## Chain length of a novolac from the formaldehyde-to-phenol ratio

Let $r$ be the number of moles of formaldehyde charged per mole of phenolic monomer, all phenols taken together. The number-average chain length $X_n$ counts phenol rings per molecule. The number-average molar mass $M_n$ is the total mass of all phenol-containing molecules divided by their amount. Both averages count free monomer as molecules with one ring; water is excluded. Three premises hold unless a problem changes them:

1. every formaldehyde molecule ends up as a methylene bridge between two phenol rings;
2. no bridge closes a ring of phenol units;
3. $r<1$.

### Problem 1: The mass of a bridge

Write the two steps by which formaldehyde joins two phenols, and find how much the molar mass of the product exceeds the sum of the molar masses of the two phenols.

**Solution.** Let $\mathrm{ArH}$ and $\mathrm{Ar'H}$ be phenols, with the hydrogen shown sitting on a reactive ring position. Addition gives a hydroxymethyl group, and condensation turns it into a bridge:

$$\mathrm{ArH + CH_2O \rightarrow ArCH_2OH},$$

$$\mathrm{ArCH_2OH + Ar'H \rightarrow ArCH_2Ar' + H_2O}.$$

The sum of the two steps is

$$\mathrm{ArH + Ar'H + CH_2O \rightarrow ArCH_2Ar' + H_2O}.$$

The organic product gains $\mathrm{CH_2O}$ and loses $\mathrm{H_2O}$. The net gain is one carbon atom:

$$M_{\mathrm{CH_2O}}-M_{\mathrm{H_2O}}=M_\mathrm{C}.$$

With atomic masses of 12.011 u for carbon, 1.008 u for hydrogen and 15.999 u for oxygen, formaldehyde has 30.026 g/mol and water 18.015 g/mol. The difference is 12.011 g/mol, which rounds to 12 g/mol. The bridge itself is a $\mathrm{CH_2}$ group, but its two hydrogens replace the two that the rings have given up.

### Problem 2: Counting molecules

A batch starts with $N_0$ phenol molecules and forms $B$ methylene bridges. Find the number of molecules left and from it $X_n$. Does branching change the answer? What changes if some bridges do close rings?

**Solution.** Under premise 2, each new bridge joins two molecules that were separate before. It therefore lowers the number of phenol-containing molecules by one, and after $B$ bridges

$$N=N_0-B.$$

Premise 1 gives $B=rN_0$, so that $N=N_0(1-r)$. The number of phenol rings is still $N_0$, hence

$$X_n=\frac{N_0}{N}=\frac{1}{1-r}.$$

The argument does not ask where on a molecule the bridge forms, so branching leaves $X_n$ unchanged. Take six phenols and four bridges. Three bridges may join one central phenol to three others, and the fourth may join the remaining two phenols. This leaves one branched tetramer and one dimer, with a mean of three rings per molecule. The formula with $r=4/6$ also gives $X_n=3$.

A bridge that closes a ring joins two parts of the same molecule and leaves the count as it was. If $c$ such bridges form per initial phenol, then $N=N_0(1-r+c)$ and

$$X_n=\frac{1}{1-r+c}.$$

At equal $r$, ring closure thus lowers the number-average chain length.

### Problem 3: From chain length to molar mass

Let the phenolic monomer have molar mass $M$; for a mixture, $M$ is the mole-weighted mean. Derive $M_n$, and express it through $X_n$.

**Solution.** Refer all amounts to one mole of initial phenol. The phenols bring the mass $M$. By Problem 1, the $r$ moles of bridges add $rM_\mathrm{C}$. By Problem 2, these masses are shared among $1-r$ moles of molecules. Therefore

$$\boxed{M_n=\frac{M+rM_\mathrm{C}}{1-r}}$$

and, with $M_\mathrm{C}$ rounded to 12 g/mol,

$$M_n\approx\frac{M+12\,r}{1-r}\quad\text{with } M \text{ and } M_n \text{ in g/mol}.$$

Since $r/(1-r)=X_n-1$, the boxed result can also be written

$$M_n=X_nM+(X_n-1)M_\mathrm{C}.$$

This form shows the structure directly: a ring-free molecule with $n$ phenols has $n-1$ bridges. For $r\to0$ it returns $M_n=M$, the free monomer.

### Problem 4: Can all free positions react at random?

In m-cresol the two ortho positions and the para position relative to the hydroxyl group are free. In p-cresol the methyl group occupies the para position, which leaves the two ortho positions. Let $x$ be the mole fraction of m-cresol in a mixture of the two. Suppose that all these positions react with equal probability, independently of each other, and that molecules grow without rings. Up to which $r$ does the mean size of the molecule that contains a randomly chosen phenol stay finite?

**Solution.** The mean number of reactive positions per phenol is $3x+2(1-x)=2+x$. Each bridge uses two positions, so the reacted fraction of positions is

$$p=\frac{2r}{2+x}.$$

Follow a bridge from one phenol to the next. The phenol reached is chosen in proportion to its number of positions. It is m-cresol with probability $3x/(2+x)$, and then two positions remain for further bridges. It is p-cresol with probability $2(1-x)/(2+x)$, and then one position remains. The mean number of onward bridges is

$$g=p\,\frac{2\cdot3x+1\cdot2(1-x)}{2+x}=\frac{4r(1+2x)}{(2+x)^2}.$$

A randomly chosen phenol carries $2r$ bridges on average. Summing the generations of phenols reached from it gives the phenol-weighted mean size

$$X_w=1+2r\,(1+g+g^2+\dots)=1+\frac{2r}{1-g},\qquad g<1.$$

The series diverges at $g=1$, that is, at

$$r_g=\frac{(2+x)^2}{4(1+2x)}.$$

For 60 % m-cresol this threshold is $r_g=$ 0.768. At $r=$ 0.85 the mean number of onward bridges is $g=$ 1.11, which exceeds one, so the series has no finite sum. Equal random reaction at all free positions is therefore incompatible with finite mean size in a ring-free resin of this composition and ratio.

The next problem assumes that each phenol, m-cresol included, has two equally reactive positions and that any third position is inert. This is the case $x=0$ of the formulas above, with $g=r$ and $r_g=1$.

### Problem 5: The share of free monomer

Use the linear model just stated, with independent reactions in a large batch. Find the distribution of chain lengths, confirm $X_n$, and determine how $X_n$ and $M_n$ change when all free monomer is removed after the reaction.

**Solution.** With two positions per phenol, the reacted fraction is $p=2r/2=r$. Pick a molecule at random and start at one of its ends. A chain of $n$ phenols requires $n-1$ successive bridges, each with probability $r$, and then an open position, with probability $1-r$. The number fraction of $n$-mers is

$$P_n=(1-r)\,r^{\,n-1}.$$

Its mean is

$$\sum_{n=1}^{\infty}nP_n=(1-r)\,\frac{1}{(1-r)^2}=\frac{1}{1-r},$$

in agreement with the count in Problem 2.

Free monomer makes up the fraction $P_1=1-r$ of the molecules. Per mole of initial phenol there are $1-r$ moles of molecules, so the amount of free monomer is

$$u=(1-r)^2.$$

Its removal leaves $1-u=r(2-r)$ moles of phenol rings in $1-r-u=r(1-r)$ moles of molecules. The stripped resin has

$$X_n'=\frac{2-r}{1-r}=X_n+1.$$

All $r$ moles of bridges remain in it, so its mass is $r(2-r)M+rM_\mathrm{C}$ and

$$M_n'=\frac{(2-r)M+M_\mathrm{C}}{1-r}=M_n+M+M_\mathrm{C}.$$

In this model, removing the monomer raises the mean chain length by exactly one phenol ring, whatever the value of $r$ between 0 and 1. The mass fraction of free monomer before removal is

$$w_1=\frac{(1-r)^2M}{M+rM_\mathrm{C}}.$$

### Problem 6: A cresol resist resin

A resist resin is made from m- and p-cresol in the molar ratio 60:40 at $r=$ 0.85. Apply the premises and the linear model of Problem 5. Find $X_n$ and $M_n$ with free cresol counted, and their values after its removal. Then find the effect of charging 1 % more formaldehyde than intended.

**Solution.** Both cresols have the formula $\mathrm{C_7H_8O}$ and hence the same molar mass, $M=$ 108.14 g/mol. The isomer ratio therefore drops out of the mean mass. It entered Problem 4 through the number of free positions, and the linear model removes that dependence as well.

The chain length follows from Problem 2:

$$X_n=\frac{1}{1-r},$$

which gives 6.67 cresol rings per molecule. The mass per mole of initial cresol is $M+rM_\mathrm{C}$, or 118.35 g/mol. Division by $1-r=$ 0.15 gives $M_n=$ 789 g/mol.

Free cresol accounts for 15 % of the molecules but for 2.06 % of the resin mass. Removing it raises $M_n$ by $M+M_\mathrm{C}=$ 120 g/mol.

For the changed charge, $r$ becomes 0.8585, and the same formulas apply with free cresol counted.

| Resin | $X_n$ | $M_n$ in g/mol |
|---|---|---|
| Intended charge, free cresol counted | 6.67 | 789 |
| Intended charge, free cresol removed | 7.67 | 909 |
| Formaldehyde in excess of intended charge, free cresol counted | 7.07 | 837 |

The excess raises $X_n$ by 6.01 %. The relative response to a small change of $r$ is

$$\frac{d\ln X_n}{d\ln r}=\frac{r}{1-r},$$

which equals 5.67 at the intended ratio. A relative dosing error thus reappears in the chain length multiplied, to first order, by this factor. The factor equals $X_n-1$, the mean number of bridges per molecule.

The plot below shows $M_n$ of the cresol resin against $r$ in the linear model, with free cresol counted and after its removal, at fixed $M=$ 108.14 g/mol. Both curves steepen as $r$ increases, so the same absolute error in $r$ shifts the molar mass more at the intended ratio than at lower ratios. The vertical distance between them stays at $M+M_\mathrm{C}$ throughout.

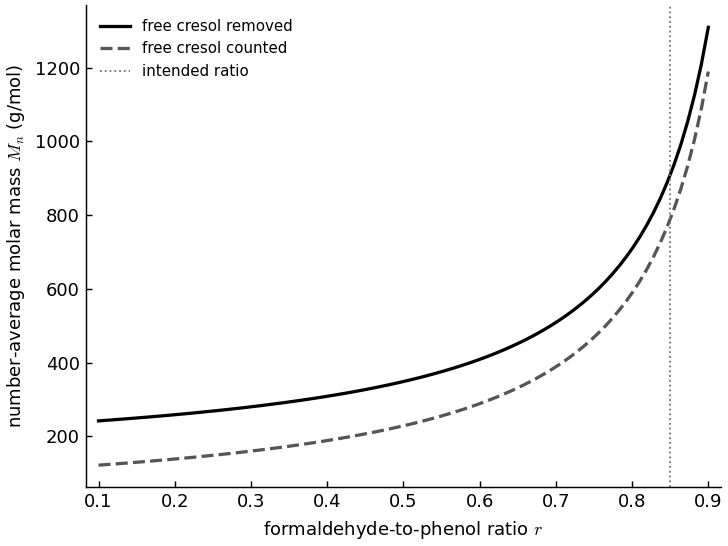

